# Surface stress and surface energy in a small crystal: limits and scaling

## 1. Model and conventions

- Sphere of $N$ atoms, external pressure zero, atomic volume $v$. Its radius is $R$ in the unstrained lattice: $4\pi R^3/3=Nv$.
- Uniform linear strain $e=\delta a/a$; contraction is $e<0$. Premise: $|e|\ll1$.
- Surface energy per unit *unstrained* area: $\Gamma(e)=\gamma+2fe+2ke^2$. Here $\gamma$ is the surface energy, $f$ the surface stress, $k$ a surface modulus.
- Per unit *actual* area the energy is $\Gamma/(1+e)^2$. Its slope at $e=0$ is $2(f-\gamma)$, so $f=\gamma$ requires a surface energy per actual area that is stationary under strain.
- Bulk strain energy per unstrained volume: $w(e)=\tfrac92Be^2-3\eta Be^3$. With $B'=dB/dP$ at zero pressure, $\eta=\tfrac32(B'-1)$.
- $\gamma,f,k$ are isotropic and independent of $R$. For the regimes below, $f,\gamma,k,\eta>0$.

The free energy is
$$F=N[\mu_0+v\,w(e)]+4\pi R^2\,\Gamma(e),$$
where $\mu_0$ is the bulk chemical potential at zero pressure.

## 2. Dimensional analysis

Force and length are the only units in $f,k,B,R$. Hence
$$e=\Phi\!\left(\frac{f}{BR},\frac{k}{BR},\eta\right).$$

Two lengths carry the mechanics:
$$\ell=\frac{2f}{3B},\qquad m=\frac{4k}{3B}.$$

The chemical potential brings in $f/\gamma$. Temperature brings in $\gamma v/(Rk_BT)$, and an interstitial of volume $V_i$ brings in $fV_i/(Rk_BT)$.

## 3. Strain: set by $f$

Setting $\partial F/\partial e=0$ at fixed $N$ gives
$$R(e-\eta e^2)+\ell+me=0.$$
The root that vanishes with $f$ is
$$e=-\frac{2\ell}{R+m+\sqrt{(R+m)^2+4\eta\ell R}}.$$

**Large $R$** (or large $B$):
$$e=-\frac{2f}{3BR}\left[1-\frac{m+\eta\ell}{R}+\dots\right].$$
The leading term is the response to a pressure $P=2f/R$. Surface stiffness and bulk stiffening both reduce the contraction. They contribute equally at $f=2k/\eta$.

**Small $R$** (or small $B$):
$$e=-\frac{f}{2k}\left[1-\frac Rm\left(1+\frac{\eta f}{2k}\right)+\dots\right].$$
The surface now balances itself. This limit needs $f\ll2k$ to keep the strain small.

**Crossover:** the large-$R$ correction reaches one at $R=m+\eta\ell$.

**Small $f$:** $e\to0$ linearly in $f$, whatever $\gamma$ is.

## 4. Solubility and vapour pressure: set by $\gamma$

Since $\partial F/\partial e=0$, differentiate at fixed $e$, with $dR/dN=v/(4\pi R^2)$:
$$\mu-\mu_0=v\,w(e)+\frac{2v}{R}\Gamma(e).$$

Insert $e=-\ell/R$. The bulk term gives $+2vf^2/(BR^2)$ and the surface-stress term gives $-8vf^2/(3BR^2)$. Together,
$$\mu-\mu_0=\frac{2\gamma v}{R}\left[1-\frac{f^2}{3B\gamma R}+O(R^{-3})\right].$$

The bracket has no $R^{-2}$ term: the matching term in the minimised $F$ is independent of $R$, hence of $N$.

- **Small $f$ or large $B$:** $2\gamma v/R$ survives although the strain vanishes.
- **Small $\gamma$:** the elastic term $-2vf^2/(3BR^2)$ remains.
- **Crossover:** the two displayed terms are equal in size at $R_\mu=f^2/(3B\gamma)$. The leading-order strain there is $-2\gamma/f$, which is small in magnitude only for $f\gg2\gamma$.

For a monatomic ideal vapour, $p/p_0=\exp[(\mu-\mu_0)/k_BT]$. A dilute ideal solution of the atoms obeys the same law for its concentration. Define $R_K=2\gamma v/(k_BT)$ and keep the leading $\mu$:

- $R\gg R_K$: $p/p_0=1+R_K/R+R_K^2/(2R^2)+\dots$
- $R\ll R_K$: the ratio is exponentially large. The elastic term multiplies it by $\exp(-R_e^2/R^2)$, with $R_e^2=2vf^2/(3Bk_BT)$.

## 5. Mobile interstitial: set by $f$

Let $n$ interstitials each expand the stress-free lattice by $V_i$, leaving $\gamma,f,k$ unchanged. With $V_0=Nv$, the bulk energy becomes $V_0\,w(e-nV_i/3V_0)$. At fixed interstitial fraction, and for $n\to0$, the potential shifts by
$$\Delta\mu_i=-\frac{V_i}{3}w'(e)=\frac{2V_i}{R}(f+2ke)=\frac{2fV_i}{R}\left[1-\frac mR+\dots\right].$$

An interstitial stretches existing surface, which costs $f$. A lattice atom extends the surface at fixed strain, which costs $\gamma$.

For a dilute interstitial held at fixed reservoir potential, the occupancy relative to bulk is $\exp(-\Delta\mu_i/k_BT)$. The crossover radius is $R_i=2fV_i/(k_BT)$:

- $R\gg R_i$: relative occupancy $1-R_i/R+\dots$
- $R\ll R_i$: exponential depletion, as long as $R\gg m$.

The leading shifts of interstitial and lattice atom are equal at $V_i=\gamma v/f$.

## 6. Numbers: gold-like sphere, diameter 3 nm

**Compiled values.** $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (Au, room temperature, listed by D. N. Blaschke). A cubic crystal under uniform pressure has $B=(C_{11}+2C_{12})/3=$ 173 GPa.

**Assumed model parameters.** $f=$ 2.5 N/m, $\gamma=$ 1.5 N/m, $k=$ 10 N/m, $B'=$ 5, $v=$ 0.017 nm³, $V_i=$ 0.003 nm³. Temperature: 293 K. The results below belong to this model.

**Strain.** $\ell=$ 0.00965 nm and $m=$ 0.0772 nm.

- Leading term: $e=$ −0.643 %.
- With the first correction: −0.585 %.
- Full root: −0.592 %.

**Chemical potentials.**

- Lattice atom: $2\gamma v/R=$ 0.212 eV, with relative elastic correction $-$0.536 %.
- Interstitial: $2fV_i/R=$ 0.0624 eV, with relative correction $-$5.14 %.
- Vapour-pressure ratio with the elastic correction: $p/p_0=$ 4270.

**Cost of confusing the two quantities.** Using $\gamma$ for $f$ multiplies the leading contraction by 0.600. Using $f$ for $\gamma$ multiplies the leading vapour-pressure ratio by 271.

**Crossover radii.**

| Crossover | Radius (nm) |
|---|---|
| Strain correction, $m+\eta\ell$ | 0.135 |
| Elastic term in $\mu$, $R_\mu$ | 0.00804 |
| Elastic factor in $p$, $R_e$ | 0.318 |
| Interstitial, $R_i$ | 3.71 |
| Vapour pressure, $R_K$ | 12.6 |

A sphere of volume $v$ has radius 0.160 nm. The first two crossovers lie below it, so this model has no particle in those small-$R$ regimes.

The passage of the strain root from its small-$R$ limit to its large-$R$ limit (Section 3) is plotted here as the contraction $-e$ against $R$, with $f=$ 2.5 N/m, $k=$ 10 N/m, $B=$ 173 GPa and $B'=$ 5 held fixed. The full root leaves the plateau $f/(2k)$ and approaches $2f/(3BR)$ from below as $R$ grows. The plateau lies to the left of the vertical line, at radii smaller than that of a sphere of volume $v$.

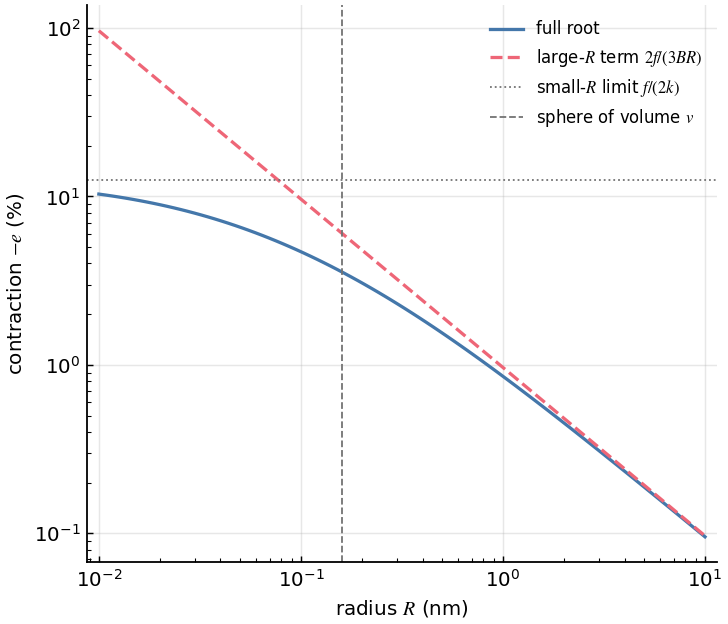

**Leading terms against size.**

| Diameter (nm) | $2f/R$ (GPa) | $e$ (%) | $R_K/R$ | $R_i/R$ |
|---|---|---|---|---|
| 3 | 3.33 | −0.643 | 8.40 | 2.47 |
| 10 | 1.00 | −0.193 | 2.52 | 0.742 |
| 100 | 0.100 | −0.0193 | 0.252 | 0.0742 |

At 3 nm both exponents exceed one. At 10 nm only the vapour exponent does. At 100 nm neither does.

**Thermal strain.** The linear expansion of Au is $\alpha=$ 14.2 ppm/K (293 K, Kaye and Laby Online, NPL). With $\alpha$ constant over a temperature change $\Delta T=$ 10 K, thermal strain equals the leading size contraction in magnitude at $R=\ell/(\alpha\Delta T)=$ 67.9 nm. Below that radius the size term is larger.

## 7. Scaling summary

| Quantity | Leading law | First relative correction |
|---|---|---|
| Lattice strain | $-2f/(3BR)$ | $-(m+\eta\ell)/R$ |
| Lattice-atom potential | $2\gamma v/R$ | $-f^2/(3B\gamma R)$ |
| Interstitial potential | $2fV_i/R$ | $-m/R$ |

At leading order, the slope of strain against $1/R$ yields $f/B$, and the slope of $\ln(p/p_0)$ yields $\gamma v/(k_BT)$. Contraction alone therefore does not determine $\gamma$.